\section*{Flat liquidus and the emergence of a liquid miscibility gap}

\subsection*{Premises and conventions}

Pressure is constant, all quantities are per mole of atoms, $R$ is the gas constant, and $x$ is the mole fraction of B in a binary liquid A--B. Subscripts $x$ denote partial derivatives at fixed temperature $T$.

\begin{enumerate}
\item The solid is pure A. No solid containing B is considered, so ``stable'' and ``metastable'' refer to competition among the liquids and solid A.
\item The enthalpy and entropy of fusion of A, $\Delta H_f>0$ and $\Delta S_f>0$, do not depend on temperature. The melting point is $T_m=\Delta H_f/\Delta S_f$.
\item The liquid is a regular solution with constant $\Omega>0$:
\begin{equation}
G=(1-x)G_A^L+xG_B^L+RT\left[x\ln x+(1-x)\ln(1-x)\right]+\Omega x(1-x).
\label{eq:G}
\end{equation}
\end{enumerate}

\subsection*{Statement}

\textbf{(a) Slope.} Let $\bar S_A^L$ be the partial molar entropy of A in the liquid and $S_A^S$ the entropy of solid A. Wherever these differ, the liquidus obeys
\begin{equation}
\frac{dT}{dx}=-\frac{x\,G_{xx}}{\bar S_A^L-S_A^S}.
\label{eq:slope}
\end{equation}
This part needs premise 1 and a smooth $G(x,T)$, but not the regular-solution form.

\textbf{(b) Liquidus.} For the regular liquid,
\begin{equation}
T_L(x)=\frac{\Delta H_f+\Omega x^2}{D(x)},\qquad D(x)=\Delta S_f-R\ln(1-x).
\label{eq:liq}
\end{equation}

\textbf{(c) Threshold.} Define
\begin{equation}
\Omega^*=\frac{4R\,\Delta H_f}{2\Delta S_f+R(2\ln 2-1)}.
\label{eq:star}
\end{equation}
If $\Omega<\Omega^*$, the liquidus falls strictly and the whole liquid gap is metastable beneath it. If $\Omega=\Omega^*$, the liquidus has a horizontal inflection at the critical point of the gap. If $\Omega>\Omega^*$, part of the gap is stable and the diagram has one monotectic. For $\Delta S_f=R$ the threshold is $\Omega^*=4RT_m/(1+2\ln2)$, which is 1.68 $RT_m$.

\textbf{(d) Flatness and depth.} With $T_c=\Omega/(2R)$, the critical temperature of the gap,
\begin{equation}
\left.\frac{dT_L}{dx}\right|_{x=1/2}=-\frac{2R\,[T_L(1/2)-T_c]}{\Delta S_f+R\ln2}.
\label{eq:depth}
\end{equation}

\subsection*{Proof of (a) and (b)}

The chemical potential of A in the liquid is the intercept of the tangent to $G$ at $x=0$, namely $\mu_A^L=G-xG_x$. Its derivatives are
\begin{equation}
\left(\frac{\partial\mu_A^L}{\partial x}\right)_T=G_x-G_x-xG_{xx}=-xG_{xx},\qquad
\left(\frac{\partial\mu_A^L}{\partial T}\right)_x=-\bar S_A^L .
\end{equation}
For the pure solid, $d\mu_A^S=-S_A^S\,dT$. Equilibrium persists along the liquidus, so the two changes are equal:
\begin{equation}
-xG_{xx}\,dx-\bar S_A^L\,dT=-S_A^S\,dT .
\end{equation}
Solving for $dT/dx$ gives (\ref{eq:slope}).

For the regular liquid, (\ref{eq:G}) gives
\begin{equation}
\mu_A^L=G_A^L+RT\ln(1-x)+\Omega x^2 .
\end{equation}
By premise 2, $G_A^L-\mu_A^S=\Delta H_f-T\Delta S_f$. Hence
\begin{equation}
\mu_A^L-\mu_A^S=\Delta H_f+\Omega x^2-T D(x)=D(x)\,[T_L(x)-T].
\label{eq:drive}
\end{equation}
Setting this difference to zero proves (\ref{eq:liq}). Since $D(x)>0$, a liquid with $T<T_L(x)$ is supersaturated: transfer of A to the solid lowers the Gibbs energy. A liquid with $T>T_L(x)$ is undersaturated. Differentiating $\mu_A^L$ with respect to $T$ also gives $\bar S_A^L-S_A^S=D(x)$, so the slope of $T_L$ has the sign of $-G_{xx}$.

\subsection*{The liquid gap by itself}

From (\ref{eq:G}),
\begin{equation}
G_{xx}=\frac{RT}{x(1-x)}-2\Omega ,
\label{eq:gxx}
\end{equation}
which vanishes on the spinodal $T_s(x)=2\Omega x(1-x)/R$. The maximum of $T_s$ is $T_c=\Omega/(2R)$ at $x=1/2$. For $T\ge T_c$ the function $G$ is convex and there is no gap.

Terms linear in $x$ do not alter which compositions share a tangent. The remaining part of $G$ is symmetric about $x=1/2$, so below $T_c$ its two equal minima, at $x$ and $1-x$, share a horizontal tangent. Setting the derivative of this part to zero gives the binodal
\begin{equation}
T_b(x)=\frac{\Omega(1-2x)}{R\ln[(1-x)/x]}=\frac{\Omega}{2R}\,\frac{m}{\mathrm{artanh}\,m},\qquad m=1-2x .
\label{eq:bin}
\end{equation}
Two properties are needed for $0<x<1/2$, that is, $0<m<1$.

First, $(\mathrm{artanh}\,m)/m=1+m^2/3+m^4/5+\dots$ increases with $m$. Therefore $T_b$ rises with $x$, from 0 at $x\to0$ to $T_c$ at $x\to1/2$.

Second, $T_b>T_s$. Since $T_s=\Omega(1-m^2)/(2R)$, this is the inequality $\mathrm{artanh}\,m<m/(1-m^2)$. Both sides vanish at $m=0$, and their derivatives, $1/(1-m^2)$ and $(1+m^2)/(1-m^2)^2$, are ordered in the same way.

\subsection*{Proof of (c)}

Insert $T=T_L(x)$ into (\ref{eq:gxx}) and put $s=\Delta S_f/R$:
\begin{equation}
G_{xx}\big|_{T_L}=\frac{R\,\Omega}{x(1-x)D(x)}\left[\frac{\Delta H_f}{\Omega}-\varphi(x)\right],
\label{eq:onliq}
\end{equation}
\begin{equation}
\varphi(x)=2x(1-x)\,[s-\ln(1-x)]-x^2 .
\end{equation}
In $\varphi'$ the derivative of the logarithm contributes $2x$, which cancels the $-2x$ from the last term:
\begin{equation}
\varphi'(x)=2(1-2x)\,[s-\ln(1-x)] .
\end{equation}
The bracket is positive. Thus $\varphi$ rises up to $x=1/2$ and falls beyond it, with the maximum
\begin{equation}
\varphi(1/2)=\frac{2s+2\ln2-1}{4}=\frac{\Delta H_f}{\Omega^*}.
\end{equation}

\textbf{Case $\Omega<\Omega^*$.} Here $\Delta H_f/\Omega>\varphi(x)$ for all $x$, so $G_{xx}>0$ along the liquidus and $T_L$ falls strictly. At $x=1/2$ this gives $T_L(1/2)>T_c$. Take a pair of coexisting liquids $x<1/2$ and $1-x$ at $T<T_c$. Then $T_L(x)>T_L(1/2)>T_c>T$, so the first liquid is supersaturated by (\ref{eq:drive}). The second has the same $\mu_A^L$ and is supersaturated too. Every pair in the gap is therefore metastable.

\textbf{Case $\Omega=\Omega^*$.} The bracket in (\ref{eq:onliq}) vanishes at $x=1/2$ and is positive on both sides. The slope is zero there and negative on both sides, which is a horizontal inflection. Since $G_{xx}=0$ at $x=1/2$, its temperature is $T_c$.

\textbf{Case $\Omega>\Omega^*$.} Now $G_{xx}<0$ on the curve $T_L$ at $x=1/2$, so $T_L(1/2)<T_c$. The difference $T_b(x)-T_L(x)$ tends to $-T_m<0$ as $x\to0$ and to $T_c-T_L(1/2)>0$ as $x\to1/2$. It therefore has a zero $x_1$. At any such zero $T_L=T_b>T_s$, so $G_{xx}>0$ and $T_L$ falls while $T_b$ rises. The difference can cross zero only upwards, hence $x_1$ is unique.

Liquid pairs with $x_1<x<1/2$ have $T_b(x)>T_L(x)$ and are undersaturated: this part of the gap is stable. Pairs with $x<x_1$ are supersaturated. At $T_1=T_b(x_1)$ solid A coexists with liquids $x_1$ and $1-x_1$. Equality of $\mu_A^L$ gives $T_L(1-x_1)=T_1>T_s(1-x_1)$, so the bracket in (\ref{eq:onliq}) is positive at $1-x_1$. It stays positive for larger $x$ because $\varphi$ falls there, so $T_L$ continues downward from $T_1$ on the B-rich side. On cooling through $T_1$, liquid $x_1$, which lies between the solid and liquid $1-x_1$, decomposes into these two. This is the monotectic reaction. $\square$

\subsection*{Proof of (d)}

At $x=1/2$, (\ref{eq:gxx}) reads $G_{xx}=4RT-2\Omega=4R(T-T_c)$, and $D(1/2)=\Delta S_f+R\ln2$. Substitution in (\ref{eq:slope}) gives (\ref{eq:depth}). For comparison, $xG_{xx}\to RT_m$ as $x\to0$, so the liquidus starts with slope $-RT_m/\Delta S_f$, whatever the value of $\Omega$. $\square$

\subsection*{Numerical illustration: models of Al--Sn, Zn--Sn and Al--In}

Three model systems bear the names of these pairs. Their values of $T_m$, $\Delta H_f$ and $\Omega$ are assumed, and the results belong to the models. The two Al models share one solvent and differ in $\Omega$ alone.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Al--Sn model & Zn--Sn model & Al--In model\\
\hline
$T_m$ (K), assumed & 930 & 690 & 930\\
$\Delta H_f$ (kJ/mol), assumed & 11 & 7 & 11\\
$\Omega$ (kJ/mol), assumed & 12 & 8 & 20\\
$\Omega^*$ (kJ/mol) & 13.6 & 9.91 & 13.6\\
$T_c$ (K) & 721.6 & 481.1 & 1203\\
$T_L(1/2)$ (K) & 795.9 & 565.8 & 909.6\\
\hline
\end{tabular}
\end{center}

The Al--Sn and Zn--Sn models have $\Omega<\Omega^*$. Their critical points lie 74.2 K and 84.7 K below the liquidus. Per unit mole fraction, the Al--Sn liquidus falls at 654 K initially and at 70.2 K at $x=1/2$; the Zn--Sn liquidus falls at 566 K and 88.5 K, respectively.

The Al--In model has $\Omega>\Omega^*$. Solving $T_b(x_1)=T_L(x_1)$ gives a monotectic at 880.9 K between liquids with $x_1=$ 0.102 and $1-x_1=$ 0.898. Its stable liquid gap extends from this temperature up to $T_c=$ 1203 K.

The plot below shows $T_L(x)$ and the binodal $T_b(x)$ for the two Al models, with $T_m=$ 930 K and $\Delta H_f=$ 11 kJ/mol held fixed and $\Omega=$ 12 kJ/mol (Al–Sn) or 20 kJ/mol (Al–In). In the Al–Sn model the whole binodal stays beneath the liquidus. In the Al–In model the two curves cross on the monotectic line at $x_1$ and $1-x_1$; between these compositions $T_L$ runs inside the gap and is not part of the stable diagram.

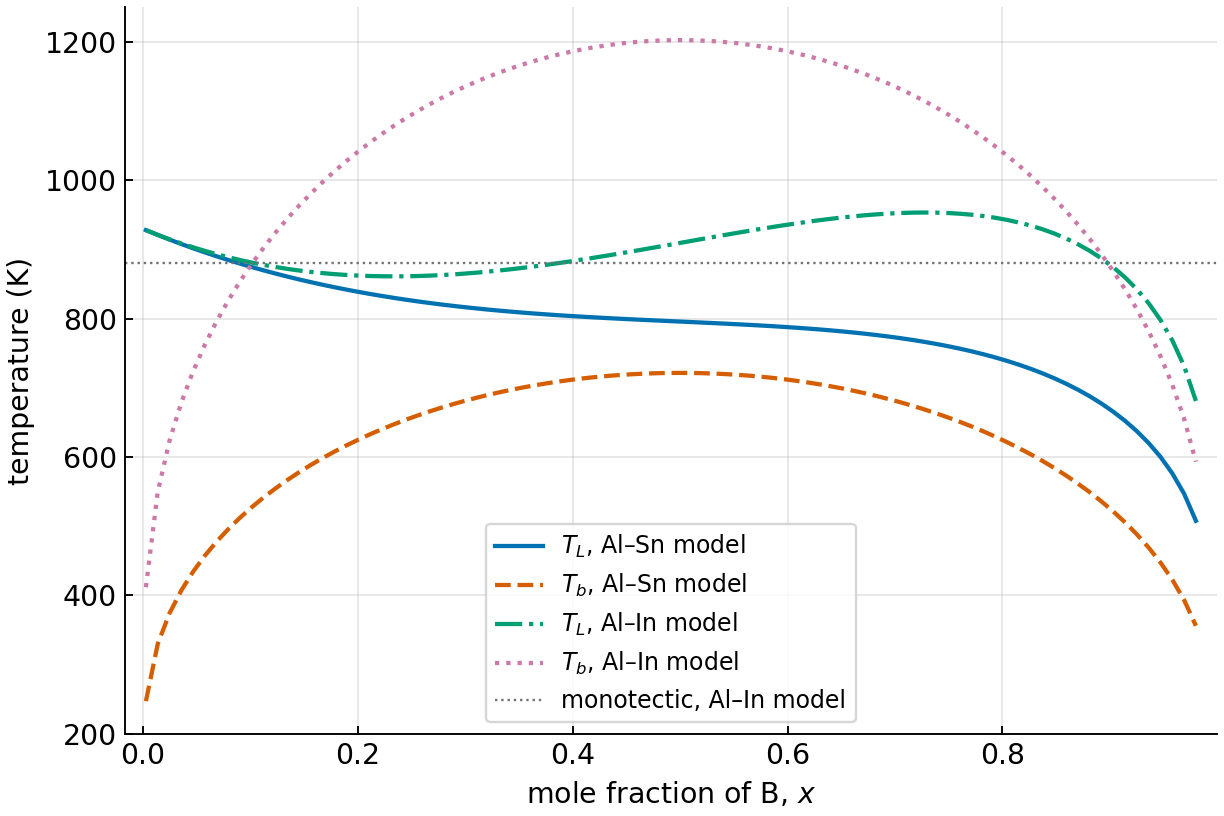

